# Maximum efficiency of a stacked balun on high-resistivity silicon at 5 GHz

## Problem

A balun converts a single-ended signal into a differential one. Ours consists of two spiral windings stacked in the oxide above a silicon substrate and is driven at $f$ = 5 GHz. One end of the primary is grounded, and port 1 lies between its other end and ground. Port 2 lies between the two ends of the secondary. The load floats: it is connected to those two ends and to nothing else.

We describe the balun by a linear lumped model with the following elements, and with no centre tap and no capacitance between the windings.

- The windings have inductances $L_1$, $L_2$, series resistances $R_1$, $R_2$ and mutual inductance $M=k\sqrt{L_1L_2}$.
- Each of the three ungrounded terminals is tied to ground by the same substrate branch: an oxide capacitance $C_\mathrm{ox}$ in series with the parallel combination of a silicon capacitance $C_\mathrm{si}$ and a silicon conductance $G_\mathrm{si}$.
- The silicon is homogeneous, with resistivity $\rho$ and permittivity $\varepsilon_r\varepsilon_0$. Conduction current and displacement flux then follow the same field pattern, so $G_\mathrm{si}=C_\mathrm{si}/(\rho\,\varepsilon_r\varepsilon_0)$.

For $\varepsilon_r$ take 11.7, the compiled static value for silicon at 300 K (Ioffe Institute), and assume that it holds at $f$. The values in the table are all assumed, so the numerical results are those of the model.

| Assumed parameter | Value |
|---|---|
| Primary $L_1$, $R_1$ | 1.5 nH, 4 Ω |
| Secondary $L_2$, $R_2$ | 2 nH, 6 Ω |
| Coupling coefficient $k$ | 0.8 |
| Oxide capacitance $C_\mathrm{ox}$ | 100 fF |
| Silicon capacitance $C_\mathrm{si}$ | 40 fF |
| Resistivity $\rho$ | 1000 Ω cm |

**(a)** For a lossy, passive, reciprocal two-port, derive the greatest ratio of load power to input power over all passive loads, and express it through Rollett's stability factor $K$.

**(b)** Find the impedance matrix of the balun.

**(c)** Find its maximum efficiency and the load that attains it. Account for an input power of 1 mW at that load.

**(d)** Find the efficiency with a load of 100 Ω, and the fraction of the available power that reaches this load from a source of 50 Ω.

**(e)** Repeat the maximum efficiency for a lossless substrate and for an assumed resistivity of 10 Ω cm. On the lossless substrate, how far must the winding resistances fall for a minimum loss of 0.5 dB?

## Conventions

Phasors are peak amplitudes with time dependence $e^{j\omega t}$, where $\omega=2\pi f$. Both port currents flow into the two-port, and the mean power entering a port is $\tfrac12\mathrm{Re}(VI^*)$. The impedance parameters $z_{mn}=r_{mn}+jX_{mn}$ are defined by

$$V_1=z_{11}I_1+z_{12}I_2,\qquad V_2=z_{21}I_1+z_{22}I_2,$$

and reciprocity means $z_{12}=z_{21}$. A load $Z_L=R_L+jX_L$ is passive if $R_L\ge0$. The efficiency is $\eta=P_L/P_\mathrm{in}$, where $P_L$ is the power absorbed by the load and $P_\mathrm{in}$ is the net power entering port 1. The loss in decibels is $-10\log_{10}\eta$.

## Solution

### (a) The maximum efficiency

**Passivity.** Adding the powers that enter the two ports gives the power dissipated inside:

$$P_\mathrm{diss}=\tfrac12\left[r_{11}|I_1|^2+r_{22}|I_2|^2+2r_{21}\,\mathrm{Re}(I_1I_2^*)\right].$$

By "lossy and passive" we mean that this form is positive for every nonzero pair of currents. That is equivalent to

$$r_{11}>0,\qquad \Delta\equiv r_{11}r_{22}-r_{21}^2>0,$$

which also makes $r_{22}$ positive. We further take $z_{21}\ne0$, so that the ports are coupled.

**Efficiency for a given load.** The load imposes $V_2=-Z_LI_2$. The port equations then give

$$I_2=-\frac{z_{21}I_1}{z_{22}+Z_L},\qquad Z_\mathrm{in}=\frac{V_1}{I_1}=z_{11}-\frac{z_{21}^2}{z_{22}+Z_L}.\tag{1}$$

The two powers are $P_L=\tfrac12R_L|I_2|^2$ and $P_\mathrm{in}=\tfrac12R_\mathrm{in}|I_1|^2$, with $R_\mathrm{in}=\mathrm{Re}\,Z_\mathrm{in}$. Their ratio does not depend on the source. Write $z_{22}+Z_L=u+jv$ and use $z_{21}^2=r_{21}^2-X_{21}^2+2jr_{21}X_{21}$:

$$\eta=\frac{|z_{21}|^2R_L}{r_{11}(u^2+v^2)-(r_{21}^2-X_{21}^2)\,u-2r_{21}X_{21}\,v}.$$

After the square in $v$ is completed, the remaining terms factorise, and the denominator becomes

$$r_{11}\left[\left(u-\frac{r_{21}^2}{r_{11}}\right)\left(u+\frac{X_{21}^2}{r_{11}}\right)+\left(v-\frac{r_{21}X_{21}}{r_{11}}\right)^2\right].$$

Define the dimensionless numbers

$$x^2=\frac{|z_{21}|^2}{r_{11}r_{22}-r_{21}^2},\qquad s=\sqrt{1+x^2},\tag{2}$$

with $x>0$, and the two positive resistances

$$a=r_{22}-\frac{r_{21}^2}{r_{11}}=\frac{\Delta}{r_{11}},\qquad b=r_{22}+\frac{X_{21}^2}{r_{11}}=a\,s^2.$$

Their difference is $b-a=|z_{21}|^2/r_{11}$. With $u=r_{22}+R_L$ and $v=X_{22}+X_L$, the efficiency reads

$$\eta=\frac{(b-a)R_L}{(R_L+a)(R_L+b)+(X_L-X_\mathrm{opt})^2},\qquad X_\mathrm{opt}=\frac{r_{21}X_{21}}{r_{11}}-X_{22}.\tag{3}$$

**Optimisation.** A purely reactive load or an open circuit absorbs no power, so the maximum has $R_L>0$. Complete a second square:

$$(R_L+a)(R_L+b)=\left(R_L-\sqrt{ab}\right)^2+R_L\left(\sqrt a+\sqrt b\right)^2.$$

Insert this into (3), invert, and use $(\sqrt a+\sqrt b)^2/(b-a)=(s+1)/(s-1)$:

$$\frac1\eta=\frac{s+1}{s-1}+\frac{r_{11}\,|Z_L-Z_\mathrm{opt}|^2}{|z_{21}|^2R_L},\qquad Z_\mathrm{opt}=\frac{\Delta}{r_{11}}\,s+jX_\mathrm{opt}.\tag{4}$$

The first term does not contain the load. The second vanishes at $Z_L=Z_\mathrm{opt}$ and is positive for every other load with $R_L>0$. Since $\mathrm{Re}\,Z_\mathrm{opt}>0$, this optimum is itself a passive load. With $s^2-1=x^2$ we obtain

$$\boxed{\eta_\mathrm{max}=\frac{s-1}{s+1}=\frac{x^2}{\left(1+\sqrt{1+x^2}\right)^2}}\tag{5}$$

The maximum efficiency therefore depends on the single number $x$, and it rises monotonically from 0 towards 1 as $x$ grows.

**Relation to the stability factor.** Rollett's factor in impedance parameters is

$$K=\frac{2r_{11}r_{22}-\mathrm{Re}(z_{12}z_{21})}{|z_{12}z_{21}|}.$$

For a reciprocal two-port the numerator is $2r_{11}r_{22}-r_{21}^2+X_{21}^2=2\Delta+|z_{21}|^2$, so

$$K=1+\frac{2}{x^2}.\tag{6}$$

Because $K>1$ and $r_{11},r_{22}>0$, the two-port is unconditionally stable by Rollett's criterion. From (6), $K=(s^2+1)/(s^2-1)$ and $\sqrt{K^2-1}=2s/(s^2-1)$. Hence

$$K-\sqrt{K^2-1}=\frac{(s-1)^2}{s^2-1}=\eta_\mathrm{max}.\tag{7}$$

Equations (5) and (7) hold at a single frequency for any linear reciprocal two-port that has an impedance matrix with $r_{11}>0$, $\Delta>0$ and $z_{21}\ne0$.

### (b) The impedance matrix of the balun

One substrate branch has the admittance

$$y=\frac{j\omega C_\mathrm{ox}\,(G_\mathrm{si}+j\omega C_\mathrm{si})}{G_\mathrm{si}+j\omega(C_\mathrm{ox}+C_\mathrm{si})}.\tag{8}$$

The data give $G_\mathrm{si}$ = 0.0386 mS, $\omega C_\mathrm{si}$ = 1.26 mS and $\omega C_\mathrm{ox}$ = 3.14 mS, so $y$ = (0.0197 + j 0.898) mS.

Let $V_+$ and $V_-$ be the potentials of the two ends of the secondary, with $V_2=V_+-V_-$. The secondary and its load reach ground through two equal branches, and Kirchhoff's current law requires $yV_++yV_-=0$. Thus $V_\pm=\pm V_2/2$, and the output of the model is balanced. The current through the two branches is $yV_2/2$, so they act as one admittance $y/2$ across port 2. The third branch puts $y$ across port 1.

For the bare windings write $Z_1=R_1+j\omega L_1$, $Z_2=R_2+j\omega L_2$, $Z_M=j\omega M$ and $d=Z_1Z_2-Z_M^2$. Inverting their impedance matrix and adding the shunt admittances gives the admittance matrix of the balun:

$$\mathbf Y=\frac1d\begin{pmatrix}Z_2&-Z_M\\-Z_M&Z_1\end{pmatrix}+\begin{pmatrix}y&0\\0&y/2\end{pmatrix}.$$

Its determinant is $N/d$, where $N=1+yZ_1+\tfrac12yZ_2+\tfrac12y^2d$. A second inversion gives

$$z_{11}=\frac{Z_1+\tfrac12yd}{N},\qquad z_{22}=\frac{Z_2+yd}{N},\qquad z_{12}=z_{21}=\frac{Z_M}{N}.\tag{9}$$

The reactances are $\omega L_1$ = 47.12 Ω, $\omega L_2$ = 62.83 Ω and $\omega M$ = 43.53 Ω. They give $d$ = (-1042 + j 534) Ω² and the pure number $N$ = 0.9300 + j 0.0076. Equation (9) then yields:

| Element | $r_{mn}$ (Ω) | $X_{mn}$ (Ω) |
|---|---|---|
| $z_{11}$ | 4.442 | 50.14 |
| $z_{22}$ | 6.457 | 66.51 |
| $z_{21}$ | 0.382 | 46.80 |

Although $Z_M$ is purely imaginary, $z_{21}$ has a real part, because $N$ is complex.

### (c) Best efficiency, best load and power budget

From the table, $\Delta$ = 28.53 Ω² and $|z_{21}|^2$ = 2191 Ω². Both $r_{11}$ and $\Delta$ are positive, so part (a) applies. The units cancel in (2), leaving $x^2$ = 76.77 and $s$ = 8.819. By (5),

**$\eta_\mathrm{max}$ = 0.7963, a minimum loss of 0.989 dB.**

Equation (6) gives $K$ = 1.02605, and (7) returns the same efficiency, 0.7963.

With $\Delta/r_{11}$ = 6.424 Ω and $r_{21}X_{21}/r_{11}$ = 4.03 Ω, equations (3) and (4) give the optimum differential load:

**$Z_\mathrm{opt}$ = (56.7 − j 62.5) Ω.**

This load is capacitive. Writing $1/Z_\mathrm{opt}=1/R_p+j\omega C_p$ realises it as $R_p$ = 126 Ω in parallel with $C_p$ = 280 fF. With it connected, (1) gives $Z_\mathrm{in}$ = (39.0 + j 47.4) Ω.

For $P_\mathrm{in}$ = 1 mW the input current is $|I_1|=\sqrt{2P_\mathrm{in}/R_\mathrm{in}}$ = 7.16 mA, and (1) gives $|I_2|$ = 5.30 mA. The port voltages are $V_1=Z_\mathrm{in}I_1$ and $V_2=-Z_\mathrm{opt}I_2$. Each winding carries its port current less the current in the shunt admittance, which fixes the power in every element:

| Element | Expression | Power (mW) |
|---|---|---|
| Load | $\tfrac12R_L\lvert I_2\rvert^2$ | 0.7963 |
| Primary | $\tfrac12R_1\lvert I_1-yV_1\rvert^2$ | 0.1115 |
| Secondary | $\tfrac12R_2\lvert I_2-yV_2/2\rvert^2$ | 0.0893 |
| Substrate | $\tfrac12\mathrm{Re}(y)\left(\lvert V_1\rvert^2+\lvert V_2\rvert^2/2\right)$ | 0.0029 |
| Sum | | 1.0000 |

The sum equals the input power, and the load's share equals $\eta_\mathrm{max}$. The substrate accounts for 1.4 % of the dissipation inside the balun, and the windings for the rest.

### (d) Resistive terminations

For $Z_L$ = 100 Ω the distance from the optimum is $|Z_L-Z_\mathrm{opt}|$ = 76.0 Ω. The second term of (4) is then 0.117, to be added to $1/\eta_\mathrm{max}$ = 1.256. The result is **$\eta$ = 0.728**, a loss of 1.38 dB.

A source of voltage $V_S$ and impedance $Z_S=R_S+jX_S$, with $R_S>0$, has the available power $P_\mathrm{av}=|V_S|^2/(8R_S)$. It drives the current $I_1=V_S/(Z_S+Z_\mathrm{in})$, so the transducer gain is

$$G_T=\frac{P_L}{P_\mathrm{av}}=\eta\,\frac{4R_SR_\mathrm{in}}{|Z_S+Z_\mathrm{in}|^2}=\eta\left(1-\frac{|Z_S-Z_\mathrm{in}^*|^2}{|Z_S+Z_\mathrm{in}|^2}\right).\tag{10}$$

With this load, (1) gives $Z_\mathrm{in}$ = (19.1 + j 40.6) Ω. For $Z_S$ = 50 Ω the factor multiplying $\eta$ is 0.594, so **$G_T$ = 0.433**, or 3.64 dB below the available power.

That figure is the sum of three parts: the minimum loss of 0.989 dB, a further 0.39 dB of dissipation because the load is not the optimum, and 2.26 dB of input mismatch. The mismatch is the largest of the three.

Equation (10) also shows that $G_T\le\eta\le\eta_\mathrm{max}$. Both equalities hold when $Z_L=Z_\mathrm{opt}$ and $Z_S=Z_\mathrm{in}^*$, which here is (39.0 − j 47.4) Ω. Lossless matching networks at the ports change the source and load seen by the balun without absorbing power, so they can raise $G_T$ to $\eta_\mathrm{max}$ and no further.

### (e) Substrate resistivity and winding resistance

A susceptance across port 1 absorbs no power and leaves $\eta$ unchanged. A susceptance across port 2 can be counted as part of the load, and adding it maps the set of passive loads onto itself. Consequently $\mathrm{Im}\,y$ has no effect on $\eta_\mathrm{max}$, and the substrate acts through the real part of (8):

$$\mathrm{Re}\,y=\frac{G_\mathrm{si}\,\omega^2C_\mathrm{ox}^2}{G_\mathrm{si}^2+\omega^2(C_\mathrm{ox}+C_\mathrm{si})^2}.$$

This vanishes as $\rho\to\infty$, and $\eta_\mathrm{max}$ becomes that of the bare windings. For them $r_{11}=R_1$, $r_{22}=R_2$ and $z_{21}=j\omega M$, so (2) reduces to

$$x_0=\frac{\omega M}{\sqrt{R_1R_2}}=k\sqrt{Q_1Q_2},\qquad Q_n=\frac{\omega L_n}{R_n}.\tag{11}$$

Here $Q_1$ = 11.78 and $Q_2$ = 10.47, giving $x_0$ = 8.886. Evaluating (8), (9), (2) and (5) for the three substrates gives:

| Quantity | $\rho\to\infty$ | 1000 Ω cm | 10 Ω cm |
|---|---|---|---|
| $\mathrm{Re}\,y$ (mS) | 0 | 0.0197 | 1.11 |
| $r_{21}$ (Ω) | 0.305 | 0.382 | 5.67 |
| $\Delta$ (Ω²) | 27.75 | 28.53 | 84.50 |
| $x$ | 8.886 | 8.762 | 5.467 |
| $\eta_\mathrm{max}$ | 0.7988 | 0.7963 | 0.6950 |
| Minimum loss (dB) | 0.975 | 0.989 | 1.580 |

The first column reproduces $x_0$, although its $z_{mn}$ include the substrate capacitances. Raising the resistivity from 10 to 1000 Ω cm lowers the minimum loss by 0.59 dB. Removing the remaining substrate loss would gain another 0.014 dB.

The plot below shows the minimum loss against $\rho$ at 5 GHz, with the windings, $C_\mathrm{ox}$ and $C_\mathrm{si}$ held fixed. The loss peaks with $\mathrm{Re}\,y$ where $G_\mathrm{si}=\omega(C_\mathrm{ox}+C_\mathrm{si})$, at $\rho$ = 8.8 Ω cm, so 10 Ω cm is nearly the worst case, while 1000 Ω cm lies close to the 0.975 dB of the bare windings. The loss also falls to the left of the peak, because the silicon then shorts $C_\mathrm{si}$ and leaves the lossless $C_\mathrm{ox}$, and the model contains no eddy currents in the substrate.

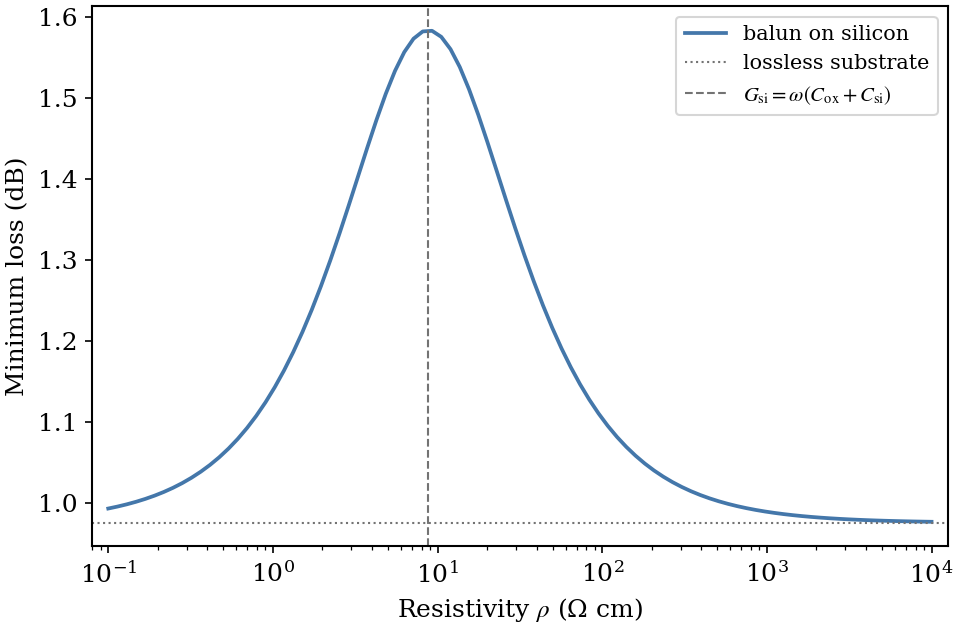

To find what a prescribed efficiency requires, invert (5). This gives $s=(1+\eta_\mathrm{max})/(1-\eta_\mathrm{max})$, and therefore

$$x=\frac{2\sqrt{\eta_\mathrm{max}}}{1-\eta_\mathrm{max}}.$$

A minimum loss of 0.5 dB means $\eta_\mathrm{max}$ = 0.8913 and requires $x$ = 17.4. This exceeds $x_0$, so the given windings miss the target even on a lossless substrate. By (11), multiplying both resistances by a common factor at fixed $L_1$, $L_2$ and $k$ divides $x_0$ by that factor. The factor needed is $x_0/x$ = 0.512, so on the lossless substrate the resistances must fall to **$R_1$ = 2.05 Ω and $R_2$ = 3.07 Ω**.